# The Tonks–Langmuir presheath in plane geometry: comments on each step

**1. What is assumed.** A steady plasma fills the slab $-L<x<L$ between two absorbing walls. It is symmetric about the midplane, so we treat $0\le x\le L$. The elementary charge is $e$, and the electron temperature $T_e$ is measured in volts. At the midplane the potential $\phi$ is zero and the electron density is $n_0$. With $M$ the ion mass, define

$$\eta=-\frac{\phi}{T_e},\qquad c_s=\sqrt{\frac{eT_e}{M}},\qquad \lambda_D=\sqrt{\frac{\varepsilon_0T_e}{en_0}} .$$

A falling potential thus means a rising $\eta$. There are five premises.

- **P1.** The electrons have a uniform temperature and the Boltzmann density $n_e=n_0\exp(-\eta)$.
- **P2.** The ions are singly charged and are born at rest, at a rate $S(x)$ per unit volume. They move in the electrostatic field, without collisions or recombination, until a wall absorbs them.
- **P3.** The source $S$ is non-negative and integrable, and its integral from $0$ to any $x>0$ is positive. Its shape is otherwise free, and it may depend on the local density.
- **P4.** The limit $\lambda_D/L\to0$ is taken. In the plasma $n_i=n_e$, and $\eta$ is continuous and non-decreasing, from zero at the midplane to a value $\eta_b$ at the plasma boundary.
- **P5.** A sheath, with a thickness on the scale of $\lambda_D$, joins that boundary to the wall. In it Poisson's equation holds and $\eta$ rises monotonically to a wall value $\eta_w>\eta_b$. Its field, measured in units of $T_e/\lambda_D$, tends to zero on the plasma side.

The value of $\eta_b$ is to be found, and no condition is placed on the speed at which the ions enter the sheath.

**2. Why the ion density is an integral over birthplaces.** The ions born in a layer $dx'$ at $x'$ carry a flux $S(x')\,dx'$. By P4 the field pushes them outward, and by P2 none is lost, so the same flux crosses every plane $x>x'$. Write $\eta=\eta(x)$ and $\eta'=\eta(x')$; a prime on $x$ or $\eta$ marks the birthplace. Energy conservation, $\tfrac12Mv^2=eT_e(\eta-\eta')$, gives the speed at $x$:

$$v=\sqrt2\,c_s\sqrt{\eta-\eta'} .\tag{1}$$

The density of this group is its flux divided by its speed. No ion born beyond $x$, or in the other half of the slab, reaches $x$. Adding the groups gives the density and the total flux:

$$n_i(x)=\int_0^x\frac{S(x')\,dx'}{\sqrt2\,c_s\sqrt{\eta-\eta'}},\qquad \Gamma(x)=\int_0^xS(x')\,dx' .\tag{2}$$

**3. Where the source profile goes.** In (2) the source and the length element occur in the single combination $S\,dx'=d\Gamma$, and the speed depends on the birthplace through its potential alone. Introduce the scaled flux

$$J=\frac{\Gamma}{\sqrt2\,n_0c_s} .$$

It can be regarded as a function of $\eta$. For that, $J$ must be constant wherever $\eta$ is constant, and it is: ions born on a field-free stretch would stay at rest and accumulate, which a steady state excludes. Setting $n_i=n_e$ now gives the plasma equation

$$\exp(-\eta)=\int_0^{\eta}\frac{dJ(\eta')}{\sqrt{\eta-\eta'}},\qquad J(0)=0,\tag{3}$$

for $0<\eta\le\eta_b$. Neither $S$ nor $L$ appears in it. The step rests on the plane geometry, in which a group of ions keeps its flux per unit area as it moves.

The last condition on the integral in P3 has a purpose. On a source-free stretch around the midplane, (2) would supply no ions to balance the electrons. If such a stretch is instead taken to lie at $\eta=0$ and to hold ions at rest with density $n_0$, then (3) is unchanged for $\eta>0$, and so are the edge values that follow from it.

**4. The Abel inversion, written out.** Multiply (3) by $(\xi-\eta)^{-1/2}$ and integrate over $\eta$ from $0$ to $\xi$. The integrand and $dJ$ are non-negative, so Tonelli's theorem allows the order of integration to be exchanged:

$$\int_0^\xi\frac{\exp(-\eta)\,d\eta}{\sqrt{\xi-\eta}}=\int_0^\xi dJ(\eta')\int_{\eta'}^{\xi}\frac{d\eta}{\sqrt{(\xi-\eta)(\eta-\eta')}} .$$

In the inner integral put $\eta=\eta'+(\xi-\eta')\sin^2\theta$. Then $d\eta=2(\xi-\eta')\sin\theta\cos\theta\,d\theta$, while the square root is $(\xi-\eta')\sin\theta\cos\theta$. The inner integral is $\int_0^{\pi/2}2\,d\theta=\pi$, whatever its limits, and the right side is $\pi J(\xi)$.

On the left put $\eta=\xi-t^2$. The integral becomes $2\exp(-\xi)\int_0^{\sqrt\xi}\exp(t^2)\,dt$. In terms of Dawson's function,

$$D(z)=\exp(-z^2)\int_0^z\exp(t^2)\,dt,\qquad \frac{dD}{dz}=1-2zD,\tag{4}$$

the result is

$$J(\eta)=\frac2\pi\,D(\sqrt\eta).\tag{5}$$

Every solution of (3) has this form, so the solution is unique. The flux born per unit of potential drop follows from (4) and the chain rule:

$$g(\eta)\equiv\frac{dJ}{d\eta}=\frac1\pi\left[\frac1{\sqrt\eta}-2D(\sqrt\eta)\right]=\frac1{\pi\sqrt\eta}-J(\eta).\tag{6}$$

The singularity at $\eta=0$ is integrable. Its leading term contributes $\pi^{-1}\int_0^\eta d\eta'/\sqrt{\eta'(\eta-\eta')}=1$ to (3), so the ion density tends to $n_0$ at the midplane although the range of integration shrinks to zero.

**5. The converse is needed too.** So far (5) is a necessary condition. To show that it solves (3), define the operation

$$(Af)(\eta)=\int_0^\eta\frac{f(\eta')\,d\eta'}{\sqrt{\eta-\eta'}} .$$

The exchange of integrals in comment 4 shows that $A(Af)=\pi\int_0^\eta f\,d\eta'$. By Fubini's theorem this holds for any $f$ that is absolutely integrable on bounded intervals, whatever its sign. Let $f_0=\exp(-\eta)$, and let (5) and (6) define $J$ and $g$ for all $\eta>0$. Then $Af_0=\pi J=A(Ag)$. Applying $A$ once more shows that $f_0$ and $Ag$ have the same integral from $0$ to any $\eta$. Differentiation gives

$$\int_0^\eta\frac{g(\eta')\,d\eta'}{\sqrt{\eta-\eta'}}=\exp(-\eta)\qquad\text{for all }\eta>0 .\tag{7}$$

As a mathematical identity, (7) has no end point. The end of the plasma solution has to come from a further condition.

**6. Why the solution cannot pass the maximum.** That condition is $S\ge0$: the flux cannot decrease outward, so $g\ge0$ throughout the plasma. By (5), $g$ has the sign of $dD/dz$ at $z=\sqrt\eta$.

Dawson's function starts from zero with unit slope and is positive for $z>0$. It tends to zero at large $z$, since l'Hôpital's rule gives $2zD\to1$. It therefore has a maximum. Differentiating (4) gives

$$\frac{d^2D}{dz^2}=-2D-2z\frac{dD}{dz},$$

which is negative at every stationary point with $z>0$. Two maxima would have a minimum between them, so there is a single stationary point $z_s$. It obeys

$$2z_sD(z_s)=1,\qquad \eta_s\equiv z_s^2 .\tag{8}$$

The root is $z_s=$ 0.9241, where $D(z_s)=$ 0.5410. Thus $g>0$ for $\eta<\eta_s$ and $g<0$ for all $\eta>\eta_s$. A quasineutral continuation beyond $\eta_s$ would need a negative source, and hence $\eta_b\le\eta_s$.

**7. Why it does not stop short of the maximum.** Comment 6 gives an inequality, and the sheath turns it into an equality. Since $S$ is integrable and the sheath thickness tends to zero relative to $L$, the ions born inside the sheath add nothing to the flux in this limit. The ions in the sheath are those born at $\eta'<\eta_b$, still moving according to (1). For $\eta>\eta_b$ the scaled space charge is therefore

$$\rho(\eta)\equiv\frac{n_i-n_e}{n_0}=\int_0^{\eta_b}\frac{g(\eta')\,d\eta'}{\sqrt{\eta-\eta'}}-\exp(-\eta).$$

Replace the exponential by the integral (7). The parts below $\eta_b$ cancel, leaving

$$\rho(\eta)=-\int_{\eta_b}^{\eta}\frac{g(\eta')\,d\eta'}{\sqrt{\eta-\eta'}} .\tag{9}$$

Here $g$ is the function (6); above $\eta_b$ it does not describe any births.

With $X=(x-L)/\lambda_D$, Poisson's equation $\varepsilon_0\,d^2\phi/dx^2=-e(n_i-n_e)$ reads $d^2\eta/dX^2=\rho$. Multiply by $d\eta/dX$ and integrate from the plasma side, where the scaled field vanishes by P5:

$$\frac12\left(\frac{d\eta}{dX}\right)^2=\int_{\eta_b}^{\eta}\rho(\xi)\,d\xi .\tag{10}$$

Suppose that $\eta_b<\eta_s$. Then $g$ is positive just above $\eta_b$, and (9) makes $\rho$ negative there. The right side of (10) is negative while the left side is a square, so no sheath can be attached.

If $\eta_b=\eta_s$, then $g$ is negative over the whole range of integration in (9). The space charge is positive for every $\eta>\eta_s$, and (10) gives a monotonic sheath up to any wall value $\eta_w>\eta_s$. Hence $\eta_b=\eta_s$.

**8. The result.** At the edge $g=0$, so (6) gives $J_s=1/(\pi\sqrt{\eta_s})$. The potential drop from the midplane to the sheath edge, the edge density and the edge flux are

$$\Delta\phi=\eta_sT_e,\qquad n_s=n_0\exp(-\eta_s),\qquad \Gamma_s=\frac{\sqrt2}{\pi\sqrt{\eta_s}}\;n_0\sqrt{\frac{eT_e}{M}} .\tag{11}$$

With the root of (8):

- the drop is $\Delta\phi/T_e=$ 0.854;
- the density ratio is $n_s/n_0=$ 0.426;
- the flux is $\Gamma_s/(n_0c_s)=$ 0.487.

The sheath neither adds nor removes ions, so $\Gamma_s$ is also the ion flux to the wall. Under P1–P5 these three numbers are independent of the source profile, the slab width, the ion mass and the wall potential.

**9. How the field can be both infinite and zero at the edge.** Differentiating (6) gives $dg/d\eta=-1/(2\pi\eta^{3/2})-g$. Near the edge, to leading order,

$$g\simeq\frac{\eta_s-\eta}{2\pi\eta_s^{3/2}},\qquad J_s-J\simeq\frac{(\eta_s-\eta)^2}{4\pi\eta_s^{3/2}} .\tag{12}$$

If $S$ is continuous and positive at $x=L$, then (2) gives $J_s-J\simeq S(L)(L-x)/(\sqrt2\,n_0c_s)$. Equating the two expressions,

$$\eta_s-\eta\simeq\left[\frac{2\sqrt2\,\pi\,\eta_s^{3/2}\,S(L)\,(L-x)}{n_0c_s}\right]^{1/2}.$$

The potential stays finite, but its slope diverges as $(L-x)^{-1/2}$. For a fixed source shape $S(L)$ scales as $n_0c_s/L$, so at a distance $d$ from the edge the field is of order $T_e/\sqrt{Ld}$. For $\lambda_D\ll d\ll L$ this is large compared with $T_e/L$ and small compared with $T_e/\lambda_D$. The divergent field of the plasma solution and the vanishing field in P5 are thus one field measured in two different units.

**10. Which average of the speed equals $c_s$.** Insert the linear form of $g$ from (12) into (9), and put $\delta=\eta-\eta_s$. Since $\int_0^\delta u\,(\delta-u)^{-1/2}du=\tfrac43\delta^{3/2}$,

$$\rho\simeq\frac{2\,\delta^{3/2}}{3\pi\eta_s^{3/2}} .$$

The slope $d\rho/d\eta$ therefore vanishes at the edge. The same slope can be found from the first expression for $\rho$ in comment 7, by differentiating under the integral and letting $\eta$ fall to $\eta_s$. Setting it to zero gives

$$\frac12\int_0^{\eta_s}\frac{g(\eta')\,d\eta'}{(\eta_s-\eta')^{3/2}}=\exp(-\eta_s).$$

The integral converges because $g$ vanishes linearly at $\eta_s$. The group born in $d\eta'$ has the density $n_0\,g\,d\eta'/\sqrt{\eta_s-\eta'}$ at the edge, and by (1) it has $c_s^2/v^2=1/[2(\eta_s-\eta')]$. With angle brackets for the density-weighted average, the last equation says

$$\left\langle v^{-2}\right\rangle=c_s^{-2}.\tag{13}$$

This is the kinetic Bohm criterion, satisfied with equality, and here it is a consequence of the premises. The mean speed is a different average:

$$u_s=\langle v\rangle=\frac{\Gamma_s}{n_s}=\frac{\sqrt2\,\exp(\eta_s)}{\pi\sqrt{\eta_s}}\,c_s .\tag{14}$$

It is 1.14 times $c_s$. The edge flux is therefore larger than $n_sc_s$, which is why the flux coefficient in comment 8 differs from the density ratio.

**11. The mean ion energy is less than the drop.** An ion born at $\eta'$ reaches the edge with the energy $eT_e(\eta_s-\eta')$, and the fraction of the flux born in $d\eta'$ is $g\,d\eta'/J_s$. By (6), the energy distribution of the flux vanishes at zero energy. It has an integrable inverse-square-root peak at the top energy $eT_e\eta_s$, formed by the ions born near the midplane.

For the flux-weighted mean, integrate by parts and then use (6) in the form $J=1/(\pi\sqrt\eta)-g$:

$$\int_0^{\eta_s}(\eta_s-\eta')\,g\,d\eta'=\int_0^{\eta_s}J\,d\eta'=\frac{2\sqrt{\eta_s}}{\pi}-J_s .$$

Division by $J_s$ gives

$$\bar E_s=(2\eta_s-1)\,eT_e ,\tag{15}$$

or 0.708 in units of $eT_e$. Because $g$ does not depend on the source profile, neither does the energy distribution.

**12. What the source still decides.** It decides where each potential occurs. Dividing (5) by its edge value and using (2),

$$\frac{D(\sqrt\eta)}{D(z_s)}=\frac{\int_0^xS\,dx'}{\int_0^LS\,dx'} .\tag{16}$$

Since $D$ increases up to $z_s$, this fixes a single $\eta$ between $0$ and $\eta_s$ for each $x$. Where $S=0$ the potential is flat. For a prescribed source, the balance $\int_0^LS\,dx=\Gamma_s$ fixes $n_0$. For a uniform source the right side of (16) is $x/L$.

Now let $S=\nu n_e$, with a constant ionization frequency $\nu$. From $d\Gamma=S\,dx$ we have $\nu\,dx=\sqrt2\,c_s\,g\exp(\eta)\,d\eta$. By (4),

$$\frac{d}{dz}\Big\{\exp(z^2)\big[z+(1-2z^2)D\big]\Big\}=2\exp(z^2)\,(1-2zD),$$

and $g\,d\eta=(2/\pi)(1-2zD)\,dz$. The integral is therefore

$$\frac{\nu x}{c_s}=\frac{\sqrt2}{\pi}\exp(\eta)\left[\sqrt\eta+(1-2\eta)\,D(\sqrt\eta)\right].\tag{17}$$

At the edge, (8) reduces the bracket to $1/(2\sqrt{\eta_s})$. Comparison with (14) gives

$$\nu L=\tfrac12u_s ,\tag{18}$$

so that $\nu L/c_s=$ 0.572. Here $n_0$ has cancelled: the particle balance is a condition on $T_e$ once $\nu(T_e)$ is specified. The same balance can be written $\nu\bar nL=n_su_s$, with $\bar n$ the density averaged over the slab, so $\bar n=2n_s$ for this source.

The position $x/L$ runs from the midplane to the sheath edge in the plot, which shows $\eta$ from (16) for a uniform source and from (17) for $S=\nu n_e$. The second source puts more of the births near the midplane, so its curve lies higher inside the slab. Both curves end at the same $\eta_s=$ 0.854, with the diverging slope found in comment 9.

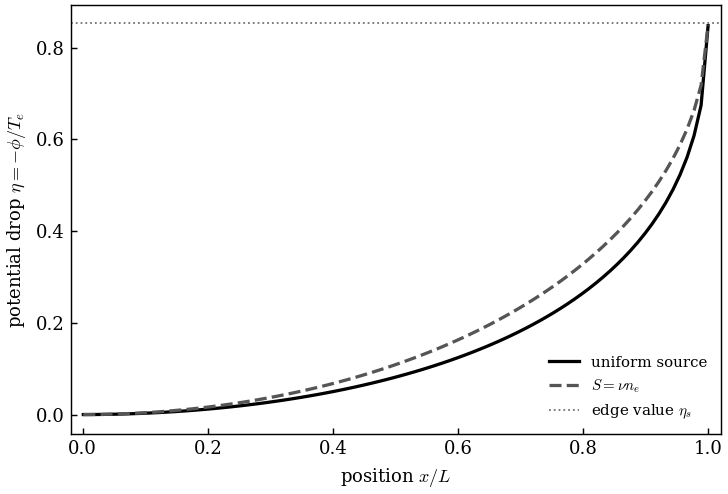

The two sources place the same potentials at different positions:

| $\eta/\eta_s$ | $n_e/n_0$ | $x/L$, uniform source | $x/L$, $S=\nu n_e$ |
|---|---|---|---|
| 1/4 | 0.808 | 0.742 | 0.674 |
| 1/2 | 0.652 | 0.916 | 0.875 |
| 3/4 | 0.527 | 0.984 | 0.972 |
| 1 | 0.426 | 1 | 1 |

**13. From the edge to a floating wall.** Add the premise that the wall draws no net current and collects the one-way flux of a Maxwellian of density $n_0\exp(-\eta_w)$. With $m$ the electron mass, this flux is $n_0\exp(-\eta_w)\sqrt{eT_e/(2\pi m)}$. Equating it to $\Gamma_s$ from (11) gives

$$\eta_w=\frac12\ln\frac{\pi\eta_sM}{4m} .\tag{19}$$

Each ion gains $eT_e(\eta_w-\eta_s)$ in the sheath. The impact energies thus run from $eT_e(\eta_w-\eta_s)$ to $eT_e\eta_w$, and by (15) their flux-weighted mean is

$$\bar E_w=(\eta_w+\eta_s-1)\,eT_e .\tag{20}$$

**14. An argon slab at 0.3 mTorr.** Take a gas temperature $T_g$ of 300 K, an ion mass of 39.95 amu, a half-width $L$ of 4 cm, a central density $n_0$ of 2 × 10¹⁶ m⁻³ and floating walls. At the pressure $p$ the ideal-gas density $n_g=p/(k_BT_g)$ is 9.66 × 10¹⁸ m⁻³.

The gas is represented by a model with three assumed parameters. The ionization frequency is $\nu=n_gK_0\exp(-V_a/T_e)$, with an assumed $K_0$ of 5.0 × 10⁻¹⁴ m³/s and an assumed $V_a$ of 16 V. The ion–neutral cross section $\sigma$ is constant, with an assumed value of 5.0 × 10⁻¹⁹ m². The numbers that follow belong to this model.

The balance (18) becomes

$$\frac{n_gK_0L\,\exp(-V_a/T_e)}{\sqrt{eT_e/M}}=\frac{\exp(\eta_s)}{\pi\sqrt{2\eta_s}} .$$

The logarithmic derivative of the left side with respect to $T_e$ is $V_a/T_e^2-1/(2T_e)$, which is positive for $T_e<2V_a$. We take the single root in that range, $T_e=$ 7.80 V. It gives $c_s=$ 4.34 km/s and $\nu=$ 6.21 × 10⁴ s⁻¹.

Two ratios compare the slab with the premises. The Debye length is 0.147 mm, so the ratio $\lambda_D/L$, which P4 sends to zero, is 0.0037. The ion mean free path $\lambda_i=1/(n_g\sigma)$ is 20.7 cm. An ion travels at most the distance $L$, so its probability of a collision, which P2 sets to zero, is at most $1-\exp(-L/\lambda_i)=$ 0.18.

Equations (11), (14), (15), (19) and (20) then give:

| Quantity | Value |
|---|---|
| Drop from midplane to sheath edge, $\eta_sT_e$ | 6.66 V |
| Edge density, $n_s$ | 8.51 × 10¹⁵ m⁻³ |
| Ion flux to each wall, $\Gamma_s$ | 4.23 × 10¹⁹ m⁻² s⁻¹ |
| Ion current density, $e\Gamma_s$ | 6.77 A/m² |
| Mean ion speed at the edge, $u_s$ | 4.97 km/s |
| Mean ion energy at the edge, $\bar E_s$ | 5.52 eV |
| Drop from midplane to wall, $\eta_wT_e$ | 42.1 V |
| Mean ion energy at the wall, $\bar E_w$ | 41.0 eV |

The wall value $\eta_w=$ 5.40 exceeds $\eta_s$, as P5 requires. The ions strike the wall with energies between 35.4 eV and 42.1 eV, a band whose width is the presheath drop multiplied by $e$.